# Unitary-limit conductance of a Kondo quantum dot

## Statement

A single orbital with Coulomb repulsion $U>0$ is coupled to a left and a right lead. The leads give it the half-widths $\Gamma_L$ and $\Gamma_R$, with sum $\Gamma=\Gamma_L+\Gamma_R$. Under premises 1–4 below, the linear conductance at zero temperature is fixed by the ground-state occupations $n_\sigma$ of the orbital:

$$G=\frac{e^2}{h}\,\kappa\sum_{\sigma=\uparrow,\downarrow}\sin^2(\pi n_\sigma),\qquad \kappa=\frac{4\Gamma_L\Gamma_R}{(\Gamma_L+\Gamma_R)^2}.\tag{1}$$

In zero magnetic field, let $\varepsilon_d$ be the orbital energy measured from the Fermi level, $n=n_\uparrow+n_\downarrow$ the total occupation, and $x=1+2\varepsilon_d/U$ the detuning. The *odd valley* is the interval $-U<\varepsilon_d<0$, or $|x|<1$, in which the uncoupled dot holds one electron. Equation (1) has three consequences.

**(a) Unitary limit.** At the valley centre, $x=0$, the conductance is $2\kappa e^2/h$ for every $U$ and $\Gamma$. This is the largest linear conductance that the model allows at any temperature. For symmetric barriers, $\Gamma_L=\Gamma_R$, it equals $2e^2/h$.

**(b) Shape.** The conductance is even in $x$ and does not increase as $|x|$ grows.

**(c) Plateau.** In the odd valley, with premise 5 added,

$$G=\frac{2e^2}{h}\,\kappa\cos^2\varphi,\qquad \varphi=\frac{\pi}{2}(1-n)\simeq\frac{2\Gamma}{U}\,\frac{x}{1-x^2},\tag{2}$$

where the last expression is of first order in $\Gamma$. At any fixed $x$ inside the valley, $G$ therefore tends to $2\kappa e^2/h$ as $\Gamma/U\to0$, with the limit of zero temperature taken first.

## Premises and conventions

**1. Anderson model.** The Hamiltonian is

$$H=\sum_{\alpha k\sigma}\xi_k\,c^\dagger_{\alpha k\sigma}c_{\alpha k\sigma}+\sum_\sigma\varepsilon_\sigma\hat n_\sigma+U\hat n_\uparrow\hat n_\downarrow+\sum_{\alpha k\sigma}t_\alpha\left(c^\dagger_{\alpha k\sigma}d_\sigma+d^\dagger_\sigma c_{\alpha k\sigma}\right).\tag{3}$$

Here $\alpha=L,R$ labels the leads, each with one channel of non-interacting electrons. The operator $d_\sigma$ removes an electron from the dot, $\hat n_\sigma=d^\dagger_\sigma d_\sigma$, and $n_\sigma=\langle\hat n_\sigma\rangle$. The energies $\varepsilon_\sigma$ may contain a Zeeman splitting; in zero field both equal $\varepsilon_d$. The amplitudes $t_\alpha$ are independent of $k$ and $\sigma$, and they are made real and positive by absorbing their phases into the lead operators.

**2. Wide flat bands.** Both leads have the same levels $\xi_k$, distributed symmetrically about zero with a constant density $\rho$ per spin between $-D$ and $D$. The limit $D\to\infty$ is taken at fixed $\Gamma_\alpha=\pi\rho t_\alpha^2$. With this convention the level at $U=0$ has a full width $2\Gamma$ at half maximum.

**3. Fermi-liquid ground state.** The dot, together with the lead states to which it couples, has a non-degenerate ground state. Its self-energy is the sum of the perturbation series in $U$, the vertex parts are finite at the Fermi level, and low-frequency limits may be taken term by term.

**4. Linear response.** The leads are reservoirs at temperature $T$ with Fermi functions $f_L$ and $f_R$ and chemical potentials $\mu_L=eV/2$ and $\mu_R=-eV/2$, where $e>0$. The dot reaches a steady state whose spectral function is continuous in energy and bias at $V=0$. If $J$ is the number of electrons passing from left to right per unit time, the current is $I=eJ$ and the conductance is $G=\lim_{V\to0}I/V$.

**5. Kondo regime, used for (c).** The level satisfies $\Gamma\ll-\varepsilon_d$ and $\Gamma\ll\varepsilon_d+U$. The occupation is evaluated in the lowest order of perturbation theory in the tunnelling, starting from one electron on the dot and a filled Fermi sea.

The variable $\omega$ is an energy. The retarded Green function of the dot is $\mathcal G_\sigma(\omega)$, normalised so that an isolated non-interacting level has $1/(\omega-\varepsilon_\sigma+i0)$. The spectral function is $A_\sigma=-\operatorname{Im}\mathcal G_\sigma/\pi$. The lesser function is written $\mathcal G^<_\sigma=2\pi iN_\sigma$, so that $N_\sigma(\omega)$ is the occupied part of the spectrum and $n_\sigma=\int N_\sigma\,d\omega$.

## Proof

### Step 1. The Glazman–Raikh rotation

Put $t=(t_L^2+t_R^2)^{1/2}$, $\cos\theta=t_L/t$ and $\sin\theta=t_R/t$, and define

$$\begin{pmatrix}a_{k\sigma}\\ b_{k\sigma}\end{pmatrix}=O\begin{pmatrix}c_{Lk\sigma}\\ c_{Rk\sigma}\end{pmatrix},\qquad O=\begin{pmatrix}\cos\theta&\sin\theta\\-\sin\theta&\cos\theta\end{pmatrix}.\tag{4}$$

The matrix $O$ is orthogonal, so $a$ and $b$ obey the fermion anticommutation rules. Because $\xi_k$ is the same in both leads, the lead energy keeps its diagonal form. The tunnelling term contains the combination $t_Lc_{Lk\sigma}+t_Rc_{Rk\sigma}=t\,a_{k\sigma}$. Hence

$$H=\sum_{k\sigma}\xi_k\left(a^\dagger_{k\sigma}a_{k\sigma}+b^\dagger_{k\sigma}b_{k\sigma}\right)+\sum_\sigma\varepsilon_\sigma\hat n_\sigma+U\hat n_\uparrow\hat n_\downarrow+t\sum_{k\sigma}\left(a^\dagger_{k\sigma}d_\sigma+d^\dagger_\sigma a_{k\sigma}\right).\tag{5}$$

The $b$ electrons are free. The dot and the $a$ electrons form a one-channel Anderson model of half-width $\pi\rho t^2=\Gamma$. At $V=0$ the two leads have the same chemical potential, so the equilibrium state separates in the same way, and the equilibrium properties of the dot depend on the barriers through their sum $\Gamma$. The asymmetry is carried by the angle:

$$\sin^22\theta=\frac{4t_L^2t_R^2}{t^4}=\kappa=1-\left(\frac{\Gamma_L-\Gamma_R}{\Gamma}\right)^2.\tag{6}$$

Thus $\kappa\le1$, with equality for symmetric barriers.

### Step 2. The equilibrium Green function

Summing out the non-interacting $a$ electrons adds to the dot energy the hybridisation function

$$\sum_k\frac{t^2}{\omega-\xi_k+i0}=\frac{\Gamma}{\pi}\ln\frac{D+\omega}{D-\omega}-i\Gamma\;\longrightarrow\;-i\Gamma\qquad(D\to\infty).$$

With $\Sigma_\sigma$ the self-energy due to $U$, Dyson's equation reads

$$\mathcal G_\sigma(\omega)=\frac{1}{\omega-\varepsilon_\sigma+i\Gamma-\Sigma_\sigma(\omega)}.\tag{7}$$

By its spectral representation, $\Sigma_\sigma$ is analytic in the upper half-plane, approaches the Hartree value $Un_{-\sigma}$ at large $|\omega|$, and has $\gamma_\sigma\equiv-\operatorname{Im}\Sigma_\sigma\ge0$ on the real axis. Writing $X_\sigma=\omega-\varepsilon_\sigma-\operatorname{Re}\Sigma_\sigma$, we obtain

$$\pi\Gamma A_\sigma=\frac{\Gamma(\Gamma+\gamma_\sigma)}{X_\sigma^2+(\Gamma+\gamma_\sigma)^2}\le\frac{\Gamma}{\Gamma+\gamma_\sigma}\le1.\tag{8}$$

This bound holds at every energy and temperature. It is reached when $X_\sigma$ and $\gamma_\sigma$ both vanish.

### Step 3. The conductance in terms of the spectral function

The bias fixes the distributions of the $L$ and $R$ electrons, so the current is calculated in that basis. Let $J_\alpha$ be the rate at which lead $\alpha$ loses electrons. The Heisenberg equation for its particle number, with the Hamiltonian (3), gives

$$J_\alpha=\frac{it_\alpha}{\hbar}\sum_{k\sigma}\left\langle c^\dagger_{\alpha k\sigma}d_\sigma-d^\dagger_\sigma c_{\alpha k\sigma}\right\rangle=\frac{2t_\alpha}{\hbar}\operatorname{Re}\sum_{k\sigma}i\left\langle c^\dagger_{\alpha k\sigma}d_\sigma\right\rangle.$$

The last average is an equal-time lesser Green function. Since the leads are non-interacting, the Langreth rule expresses it through the full dot functions and the lesser and advanced functions of the uncoupled lead:

$$i\left\langle c^\dagger_{\alpha k\sigma}d_\sigma\right\rangle=t_\alpha\int\frac{d\omega}{2\pi}\left(\mathcal G_\sigma\,g^<_{\alpha k}+\mathcal G^<_\sigma\,g^a_{\alpha k}\right).$$

Here $g^<_{\alpha k}=2\pi if_\alpha\,\delta(\omega-\xi_k)$ and $g^a_{\alpha k}=1/(\omega-\xi_k-i0)$. By premise 2 their sums over $k$ are $2\pi i\rho f_\alpha$ and $i\pi\rho$. Using $\operatorname{Re}(i\mathcal G_\sigma)=\pi A_\sigma$ and $i\mathcal G_\sigma^<=-2\pi N_\sigma$, we find

$$J_\alpha=\frac{2\Gamma_\alpha}{\hbar}\sum_\sigma\int d\omega\,\left(f_\alpha A_\sigma-N_\sigma\right).\tag{9}$$

In the steady state the charge of the dot is constant, so $J_L=-J_R=J$. We may therefore write $J=(\Gamma_RJ_L-\Gamma_LJ_R)/\Gamma$, and in this combination the unknown $N_\sigma$ cancels:

$$I=\frac{2e}{\hbar}\frac{\Gamma_L\Gamma_R}{\Gamma}\sum_\sigma\int d\omega\,(f_L-f_R)A_\sigma=\frac eh\,\kappa\sum_\sigma\int d\omega\,(f_L-f_R)\,\pi\Gamma A_\sigma.\tag{10}$$

This is the Meir–Wingreen formula. To first order in the bias, $f_L-f_R=eV(-\partial f/\partial\omega)$, with $f$ the equilibrium Fermi function. By premise 4 the spectral function can then be taken at $V=0$, where (7) applies:

$$G(T)=\frac{e^2}{h}\,\kappa\sum_\sigma\int d\omega\left(-\frac{\partial f}{\partial\omega}\right)\pi\Gamma A_\sigma(\omega).\tag{11}$$

The weight $-\partial f/\partial\omega$ is positive and has unit integral. The bound (8) therefore gives

$$G(T)\le\frac{2e^2}{h}\,\kappa.\tag{12}$$

At $T=0$ the difference $f_L-f_R$ in (10) equals one on an interval of length $eV$ around $\omega=0$ and zero outside it. Hence

$$G=\frac{e^2}{h}\,\kappa\sum_\sigma\pi\Gamma A_\sigma(0).\tag{13}$$

### Step 4. The phase shift at the Fermi level

At $T=0$ and $\omega>0$, the cutting rules of perturbation theory express $\gamma_\sigma(\omega)$ as a sum over decays into $m+1$ particles and $m$ holes, with $m\ge1$. The $2m+1$ excitation energies are non-negative and add up to $\omega$, so the available phase space is $\omega^{2m}/(2m)!$. Each line carries a spectral weight that is bounded by (8), and the vertex parts are finite by premise 3. Every term thus vanishes at least as fast as $\omega^2$. The same argument, with particles and holes exchanged, applies for $\omega<0$. It follows that

$$\operatorname{Im}\Sigma_\sigma(0)=0.\tag{14}$$

Define the effective level $\varepsilon^*_\sigma=\varepsilon_\sigma+\Sigma_\sigma(0)$, which is real by (14), and an angle $\delta_\sigma$ by

$$\cot\delta_\sigma=\frac{\varepsilon_\sigma^*}{\Gamma},\qquad0<\delta_\sigma<\pi.$$

Equation (7) at the Fermi level becomes

$$\mathcal G_\sigma(0)^{-1}=-\varepsilon^*_\sigma+i\Gamma=\frac{\Gamma}{\sin\delta_\sigma}\,e^{i(\pi-\delta_\sigma)}.\tag{15}$$

Inverting this and taking the imaginary part gives

$$\mathcal G_\sigma(0)=-\frac{e^{i\delta_\sigma}\sin\delta_\sigma}{\Gamma},\qquad\pi\Gamma A_\sigma(0)=\sin^2\delta_\sigma.\tag{16}$$

The angle $\delta_\sigma$ is the scattering phase shift of the $a$ channel. Indeed, by (5) the transition matrix of that channel is $t^2\mathcal G_\sigma$, so its scattering amplitude at the Fermi level is

$$1-2\pi i\rho t^2\mathcal G_\sigma(0)=1+2ie^{i\delta_\sigma}\sin\delta_\sigma=e^{2i\delta_\sigma}.$$

The $b$ channel has amplitude one. Rotating back to the leads with (4) gives the scattering matrix and the transmission probability:

$$S_\sigma=O^{\mathsf T}\begin{pmatrix}e^{2i\delta_\sigma}&0\\0&1\end{pmatrix}O,\qquad\left|(S_\sigma)_{RL}\right|^2=\left|\sin\theta\cos\theta\left(e^{2i\delta_\sigma}-1\right)\right|^2=\kappa\sin^2\delta_\sigma.\tag{17}$$

The matrix $S_\sigma$ is unitary, so scattering at the Fermi level is elastic. By (16) and (17), equation (13) is the Landauer formula for this matrix.

### Step 5. The Friedel sum rule

In equilibrium at $T=0$ the states below the Fermi level are filled, so

$$n_\sigma=-\frac1\pi\operatorname{Im}\int_{-\infty}^0\mathcal G_\sigma(\omega)\,d\omega.$$

Differentiating (7) gives $\partial_\omega\ln\mathcal G_\sigma^{-1}=\mathcal G_\sigma(1-\partial_\omega\Sigma_\sigma)$, and therefore

$$n_\sigma=-\frac1\pi\Big[\arg\mathcal G_\sigma^{-1}\Big]_{-\infty}^{0}-\frac1\pi\operatorname{Im}\int_{-\infty}^0\mathcal G_\sigma\,\partial_\omega\Sigma_\sigma\,d\omega.$$

The imaginary part of $\mathcal G_\sigma^{-1}$ is $\Gamma+\gamma_\sigma>0$, so its argument stays between $0$ and $\pi$ and crosses no branch cut. The argument tends to $\pi$ as $\omega\to-\infty$, and by (15) it equals $\pi-\delta_\sigma$ at $\omega=0$. Thus

$$n_\sigma=\frac{\delta_\sigma}{\pi}-\frac1\pi\operatorname{Im}\int_{-\infty}^0\mathcal G_\sigma\,\partial_\omega\Sigma_\sigma\,d\omega.\tag{18}$$

The remaining integral vanishes by Luttinger's argument. Under premise 3, $\Sigma_\sigma$ is the functional derivative with respect to $\mathcal G_\sigma$ of the Luttinger–Ward functional $\Phi$, the weighted sum of closed skeleton diagrams. At $T=0$ the lines of these diagrams carry continuous imaginary frequencies $i\nu$. Each vertex of the interaction has one incoming and one outgoing line of spin $\sigma$. A common shift of the frequencies of all lines of that spin therefore preserves frequency conservation at every vertex and leaves $\Phi$ unchanged. To first order in the shift,

$$\int_{-\infty}^{\infty}\Sigma_\sigma(i\nu)\,\partial_\nu\mathcal G_\sigma(i\nu)\,d\nu=0,$$

where the derivative includes the jump of $\mathcal G_\sigma$ at $\nu=0$. By (14), $\Sigma_\sigma(i\nu)$ is continuous at that point, and the product $\Sigma_\sigma\mathcal G_\sigma$ vanishes at infinity. Integration by parts then shows that the integral of $\mathcal G_\sigma\,\partial_\nu\Sigma_\sigma$ is zero as well.

Now fold the upper and lower halves of the imaginary axis onto the negative real axis. The integrand is analytic off the real axis and decays faster than the inverse of the frequency, so the arcs contribute nothing. The upper half yields the retarded functions and the lower half their complex conjugates, traversed in the opposite direction:

$$0=\int_{-\infty}^{\infty}\mathcal G_\sigma(i\nu)\,\partial_\nu\Sigma_\sigma(i\nu)\,d\nu=-2i\operatorname{Im}\int_{-\infty}^0\mathcal G_\sigma\,\partial_\omega\Sigma_\sigma\,d\omega.$$

Equation (18) reduces to the Friedel sum rule

$$\delta_\sigma=\pi n_\sigma.\tag{19}$$

Inserting (19) in (16), and the result in (13), proves (1).

### Step 6. The valley centre and the shape of the curve

In zero field the Hamiltonian is invariant under spin rotations. The non-degenerate ground state then has $n_\uparrow=n_\downarrow=n/2$, and (1) becomes

$$G=\frac{2e^2}{h}\,\kappa\sin^2\frac{\pi n}{2}=\frac{2e^2}{h}\,\kappa\cos^2\varphi,\qquad\varphi=\frac\pi2(1-n).\tag{20}$$

Apply to (5) the particle–hole transformation $d_\sigma\to d^\dagger_\sigma$, $a_{k\sigma}\to-a^\dagger_{\bar k\sigma}$, where $\bar k$ labels the level with $\xi_{\bar k}=-\xi_k$. The tunnelling term is unchanged, and the lead energy changes by a constant. With $\hat n=\hat n_\uparrow+\hat n_\downarrow$, the dot energy becomes

$$\varepsilon_d(2-\hat n)+U(1-\hat n_\uparrow)(1-\hat n_\downarrow)=(2\varepsilon_d+U)-(\varepsilon_d+U)\,\hat n+U\hat n_\uparrow\hat n_\downarrow.$$

Up to a constant this is the same model with $\varepsilon_d$ replaced by $-\varepsilon_d-U$, that is, with $x$ replaced by $-x$. Since $\hat n$ goes over into $2-\hat n$,

$$n(x)+n(-x)=2.\tag{21}$$

At $x=0$ this gives $n=1$ and $\delta_\sigma=\pi/2$, and (20) reaches the bound (12). This proves (a).

To prove (b), take two level positions $\varepsilon_1<\varepsilon_2$ with ground-state energies $E_1,E_2$ and occupations $n_1,n_2$, at first for finite $D$. Each ground state is a trial state for the other Hamiltonian, so the variational principle gives

$$E_2\le E_1+(\varepsilon_2-\varepsilon_1)\,n_1,\qquad E_1\le E_2-(\varepsilon_2-\varepsilon_1)\,n_2.$$

Adding the two inequalities yields $n_1\ge n_2$, which survives the limit $D\to\infty$. Together with (21), this makes $\varphi$ an odd, non-decreasing function of $x$. Since $0\le n\le2$, we have $|\varphi|\le\pi/2$, and on this interval $\cos^2\varphi$ decreases with $|\varphi|$. This proves (b).

### Step 7. The plateau

The uncoupled dot has the energies $0$, $\varepsilon_d$ and $2\varepsilon_d+U$ for zero, one and two electrons. In the odd valley the singly occupied states lie lowest. Following premise 5, start from a dot electron of spin $\sigma$ and a filled Fermi sea. The tunnelling term of (5) admixes two kinds of states, each with a matrix element of modulus $t$:

- The dot electron moves to an empty level $\xi>0$, at an energy cost $\xi-\varepsilon_d$.
- An electron of opposite spin moves from a filled level $\xi<0$ onto the dot, at a cost $\varepsilon_d+U-\xi$.

In lowest order each admixed state has the probability $t^2$ divided by the square of its cost. With $\rho t^2=\Gamma/\pi$, the probabilities of an empty and of a doubly occupied dot are

$$P_0=\frac\Gamma\pi\int_0^\infty\frac{d\xi}{(\xi-\varepsilon_d)^2}=\frac{\Gamma}{\pi|\varepsilon_d|},\qquad P_2=\frac\Gamma\pi\int_{-\infty}^0\frac{d\xi}{(\varepsilon_d+U-\xi)^2}=\frac{\Gamma}{\pi(\varepsilon_d+U)}.\tag{22}$$

These do not depend on $\sigma$, so they hold for any spin state of the dot electron. The occupation is $n=1-P_0+P_2$. Substituting $|\varepsilon_d|=U(1-x)/2$ and $\varepsilon_d+U=U(1+x)/2$ gives, to first order in $\Gamma$,

$$n=1-\frac{2\Gamma}{\pi U}\left(\frac1{1-x}-\frac1{1+x}\right)=1-\frac{4\Gamma}{\pi U}\,\frac{x}{1-x^2}.\tag{23}$$

Inserting (23) in (20) proves (2), and with it (c).

Because $\delta_\sigma=\pi/2-\varphi$, the effective level is $\varepsilon^*=\Gamma\tan\varphi$. For small $\varphi$ it lies much closer to the Fermi level than $\Gamma$, and by (16) the spectral function $A_\sigma(0)=\cos^2\varphi/(\pi\Gamma)$ is close to its upper bound. This spectral weight at the Fermi level, present although the addition energies $\varepsilon_d$ and $\varepsilon_d+U$ are both many widths away, is the Kondo resonance.

Define the plateau as the range in which $G$ is at least a fraction $1-\eta$ of $2\kappa e^2/h$, for a chosen small tolerance $\eta$. By (20) this requires $|\varphi|\le\varphi_\eta=\arcsin\sqrt\eta$. With $r=\Gamma/U$ and the first-order phase of (2), the edge of the plateau obeys $\varphi_\eta x^2+2rx-\varphi_\eta=0$. Its positive root is

$$x_\eta=\frac{\sqrt{r^2+\varphi_\eta^2}-r}{\varphi_\eta}.\tag{24}$$

The plateau $|x|\le x_\eta$ has the width $x_\eta U$ in $\varepsilon_d$, which tends to the full valley width $U$ as $r\to0$.

## Numerical illustration

Model a lateral GaAs dot as a single orbital with an assumed repulsion $U$ = 1 meV and an assumed total half-width $\Gamma$ = 0.05 meV, at zero temperature and in zero field. The results below belong to this model. Compare symmetric barriers, $\kappa=1$, with barriers of the same total width and an assumed ratio $\Gamma_L/\Gamma_R$ = 4, for which $\kappa$ = 0.64. By Step 1 the occupation is the same in both cases.

The table uses (23) for $n$ and (2) for $G$. The row $x=0$ follows from (a) without the expansion in $\Gamma$, and by (b) the conductances at $-x$ equal those at $x$.

| $x$ | $\varepsilon_d$ (meV) | $n$ | $\cos^2\varphi$ | $G$, symmetric (μS) | $G$, asymmetric (μS) |
|---|---|---|---|---|---|
| 0 | -0.50 | 1 | 1 | 77.48 | 49.59 |
| 0.2 | -0.40 | 0.987 | 0.9996 | 77.45 | 49.57 |
| 0.4 | -0.30 | 0.970 | 0.9977 | 77.31 | 49.48 |
| 0.6 | -0.20 | 0.940 | 0.9912 | 76.80 | 49.15 |

In the last row the probabilities (22) are $P_0$ = 0.080 and $P_2$ = 0.020. Between the first and the last row the bare level rises by 0.30 meV, while the effective level moves from zero to $\varepsilon^*$ = 0.0047 meV.

For a tolerance $\eta$ = 0.01, equation (24) gives $x_\eta$ = 0.62. With the occupation taken to first order in $\Gamma$, the conductance thus stays within 1 % of its maximum over 0.62 meV of the 1 meV wide valley. That maximum is $2e^2/h$ = 77.5 μS for the symmetric barriers and $2\kappa e^2/h$ = 49.6 μS for the asymmetric ones.

How does the plateau widen as the coupling to the leads weakens? The plot shows the conductance (2) in units of $2\kappa e^2/h$ against the detuning for $\Gamma/U$ = 0.05, 0.025 and 0.01, with the plateau edges $\pm x_\eta$ marked for the largest of these values. All three curves reach the unitary limit at $x=0$ and stay above $1-\eta$ over more of the valley the smaller $\Gamma/U$ is, although the first-order phase becomes less reliable towards the ends of the axis, where premise 5 is less well satisfied.

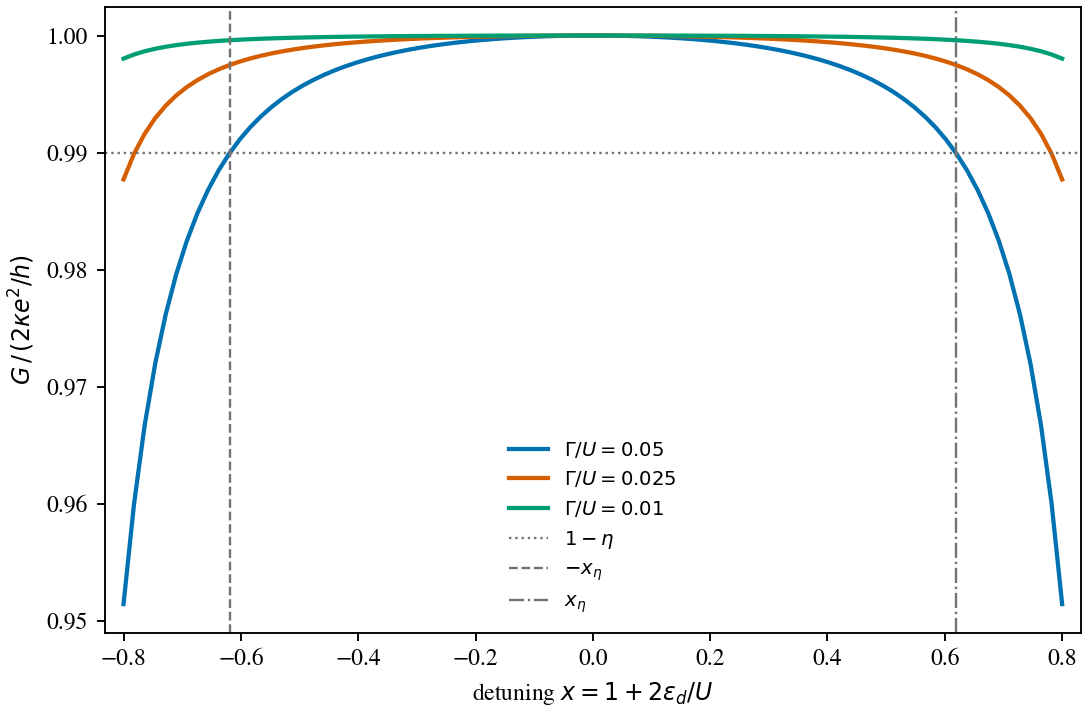

